## Wurtzite polarisation: scaling with charge, internal parameter and cell

### Conventions and the basic law

Let $a$ and $c$ be the hexagonal lattice parameters. In units of the lattice vectors, the cations sit at $(1/3,2/3,0)$ and $(2/3,1/3,1/2)$, and the anions at $(1/3,2/3,u)$ and $(2/3,1/3,u+1/2)$. The axial cation–anion bond has length $uc$. The $+z$ axis points along this bond from cation to anion, and $e>0$ is the elementary charge.

At $u=1/2$ each anion lies in a plane of cations. This planar structure, taken at the same $a$ and $c$, is the reference for the polarisation. Define

$$s=\tfrac12-u .$$

Relative to the reference, each anion moves by $-sc$ along $z$. Three premises are used: the crystal stays insulating along the path, each sublattice moves rigidly, and the axial effective charges are constant, $+Z^*$ for the cation and $-Z^*$ for the anion. Each formula unit then gains a dipole $Z^*e\,sc$. The cell holds two formula units in a volume $V=\sqrt3\,a^2c/2$, so

$$P=\frac{2Z^*e\,sc}{V}=\frac{4Z^*e}{\sqrt3\,a^2}\left(\frac12-u\right).$$

For $u<1/2$ the polarisation points along $+z$. Replacing $u$ by $1-u$ reverses it.

### What dimensional analysis gives

Polarisation is charge per area. From $P,e,a,c,u,Z^*$ it follows that

$$\frac{Pa^2}{e}=F\!\left(Z^*,u,\frac ca\right).$$

Dimensions alone leave the dependence on $c/a$ open. Geometry settles it: at fixed $u$ the dipole and the volume are both proportional to $c$, which cancels. Hence $F=4Z^*s/\sqrt3$.

### A model for Ga0.6Sc0.4N

Consider a model wurtzite alloy of this composition, with a common $u$ for both cation species. Its assumed parameters are $a=$ 0.33 nm, $u=$ 0.4, and effective charges $Z_{\rm Ga}=$ 2.8 and $Z_{\rm Sc}=$ 3.4. With scandium fraction $x$, the mean cation charge is

$$Z^*=(1-x)Z_{\rm Ga}+xZ_{\rm Sc},$$

and neutrality fixes the mean anion charge at $-Z^*$. The model has $Z^*=$ 3.04, $s=$ 0.100 and $P=$ 1.03 C/m². This value belongs to the model and rests on the assumed parameters.

At fixed $a$ and $u$, the gallium-rich limit is $P\propto Z_{\rm Ga}+x(Z_{\rm Sc}-Z_{\rm Ga})$. The scandium-rich limit is $P\propto Z_{\rm Sc}-(1-x)(Z_{\rm Sc}-Z_{\rm Ga})$. Both are the same straight line, expanded about its two ends. The two species contribute equally at

$$x_\times=\frac{Z_{\rm Ga}}{Z_{\rm Ga}+Z_{\rm Sc}},$$

which is 0.452 here. The model composition lies below this crossover, so gallium supplies the larger share of $P$.

### Small and large internal displacement

With constant $Z^*$ and a fixed cell, $P$ is linear in $s$, and no crossover in $s$ appears. A correction enters when the charge varies along the path. Reflection $z\to-z$ takes $s$ to $-s$, so a smooth axial charge is even in $s$:

$$Z(s)=Z^*\left(1+\kappa s^2+\dots\right).$$

Here $Z^*$ is the charge at the planar reference. Since $dP/ds=4Z(s)e/(\sqrt3a^2)$, integration from $0$ to $s$ gives

$$P=\frac{4Z^*e}{\sqrt3\,a^2}\left(s+\frac{\kappa s^3}{3}+\dots\right).$$

In the model truncated after $\kappa s^2$, with $\kappa>0$, the linear term dominates for $s<s_\kappa$ and the cubic term for $s>s_\kappa$, where $s_\kappa=\sqrt{3/\kappa}$. An assumed $\kappa=$ 20 places the crossover at $s_\kappa=$ 0.387. The alloy model lies on the linear side, and its polarisation rises by a fraction 0.0667 to 1.10 C/m². The sections below return to constant charge, $\kappa=0$.

### Small and large axial ratio

Independence of $c$ is a statement at fixed $u$. A different constraint changes the scaling. Suppose that the four nearest bonds remain equal. A basal bond has lateral length $a/\sqrt3$ and height $sc$, so

$$u^2c^2=\frac{a^2}{3}+\left(\frac12-u\right)^2c^2
\quad\Rightarrow\quad
u=\frac14+\frac{1}{3r^2},\qquad r=\frac ca .$$

Substitution into the basic law yields

$$P=P_\infty\left(1-\frac{4}{3r^2}\right),\qquad P_\infty=\frac{Z^*e}{\sqrt3\,a^2},\qquad \frac{P}{P_\infty}=4s .$$

The branch $0\le s<1/4$ covers $r\ge r_0=2/\sqrt3$. It has two regimes at fixed $a$:

- **Near the planar threshold.** With $\delta=r/r_0-1$, $P/P_\infty=1-(1+\delta)^{-2}=2\delta-3\delta^2+O(\delta^3)$.
- **Large axial ratio.** $P$ tends to $P_\infty$ and $u$ to $1/4$. The leading correction is $-4/(3r^2)$, and it completes the expression.

The leading forms $2\delta$ and $1$ meet at $\delta=1/2$, which places the crossover at $r=\sqrt3$. There the full expression gives $P/P_\infty=5/9$.

The plot below shows $P/P_\infty$ against $\delta$ for equal bonds at fixed $a$ and $Z^*$, with the leading form of each regime drawn up to the crossover at $\delta=1/2$ and beyond it. The full expression follows $2\delta$ only close to the threshold and approaches $1$ slowly from below. Its distance from the leading forms is largest at the crossover itself.

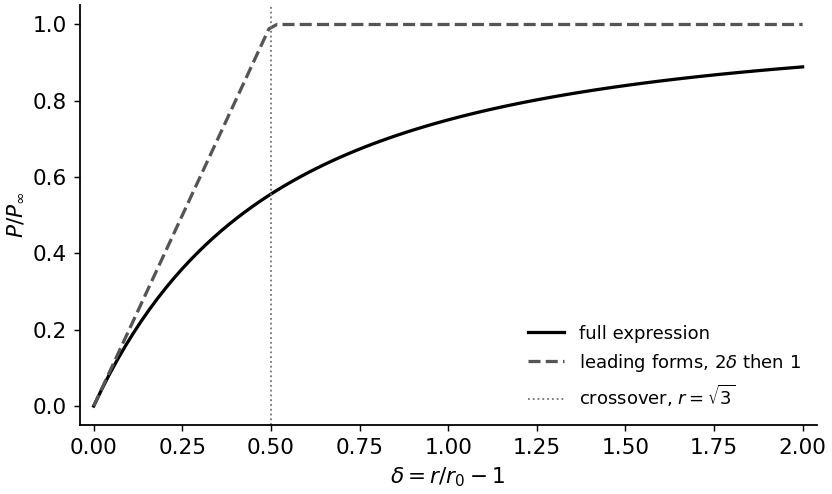

If the alloy model obeys this constraint, its $u$ fixes $r=$ 1.49 and $c=$ 0.492 nm. It lies on the threshold side of the crossover, with $\delta=$ 0.291 and $P_\infty=$ 2.58 C/m². The leading threshold term gives $P/P_\infty=$ 0.582, two terms give 0.328, and the full expression gives 0.400.

### Exponents under different constraints

Logarithmic derivatives show how the constraint sets the scaling. Each derivative with respect to $a$ is taken at fixed $c$, and vice versa.

| Constraint | $\partial\ln P/\partial\ln a$ | $\partial\ln P/\partial\ln c$ |
|---|---:|---:|
| Fixed $u$ | $-2$ | $0$ |
| Fixed displacement $sc$ | $-2$ | $-1$ |
| Equal bonds | $-1/(2s)$ | $(1-4s)/(2s)$ |
| Equal bonds, alloy model | −5 | 3 |

The equal-bond exponent for $a$ splits into two parts:

$$-\frac{1}{2s}=-2-\frac{1-4s}{2s}.$$

The first part is the dilution of the dipole over a larger area. The second is the response of $u$. They are equal at $s=1/8$, which corresponds to $u=3/8$ and $r=\sqrt{8/3}$. For smaller $s$ the internal response dominates, and for larger $s$ area dilution does. The alloy model falls in the first regime.

### Small and large in-plane strain

Let $a\to a(1+\eta)$ at fixed $c$, and let $s$ denote the unstrained value. At fixed $u$,

$$\frac{P(\eta)}{P(0)}=(1+\eta)^{-2}=1-2\eta+3\eta^2+O(\eta^3).$$

For large $\eta$ this decays as $\eta^{-2}(1-2/\eta+\dots)$. The leading forms $1$ and $\eta^{-2}$ meet at $\eta=1$. With equal bonds instead,

$$\frac{P(\eta)}{P(0)}=\frac{(1+\eta)^{-2}-(1-4s)}{4s}
=1-\frac{\eta}{2s}+\frac{3\eta^2}{4s}+O(\eta^3).$$

This polarisation vanishes at a finite strain,

$$\eta_0=(1-4s)^{-1/2}-1=2s+6s^2+O(s^3).$$

The strain scale therefore shrinks in proportion to $s$ near the planar structure. In the alloy model $\eta_0=$ 0.291. For a tensile strain $\eta=$ 0.01, $P$ falls by a fraction 0.0197 at fixed $u$ and by 0.0493 with equal bonds. The ratio of the two reductions is $1/(4s)$, the factor by which the response of $u$ amplifies area dilution.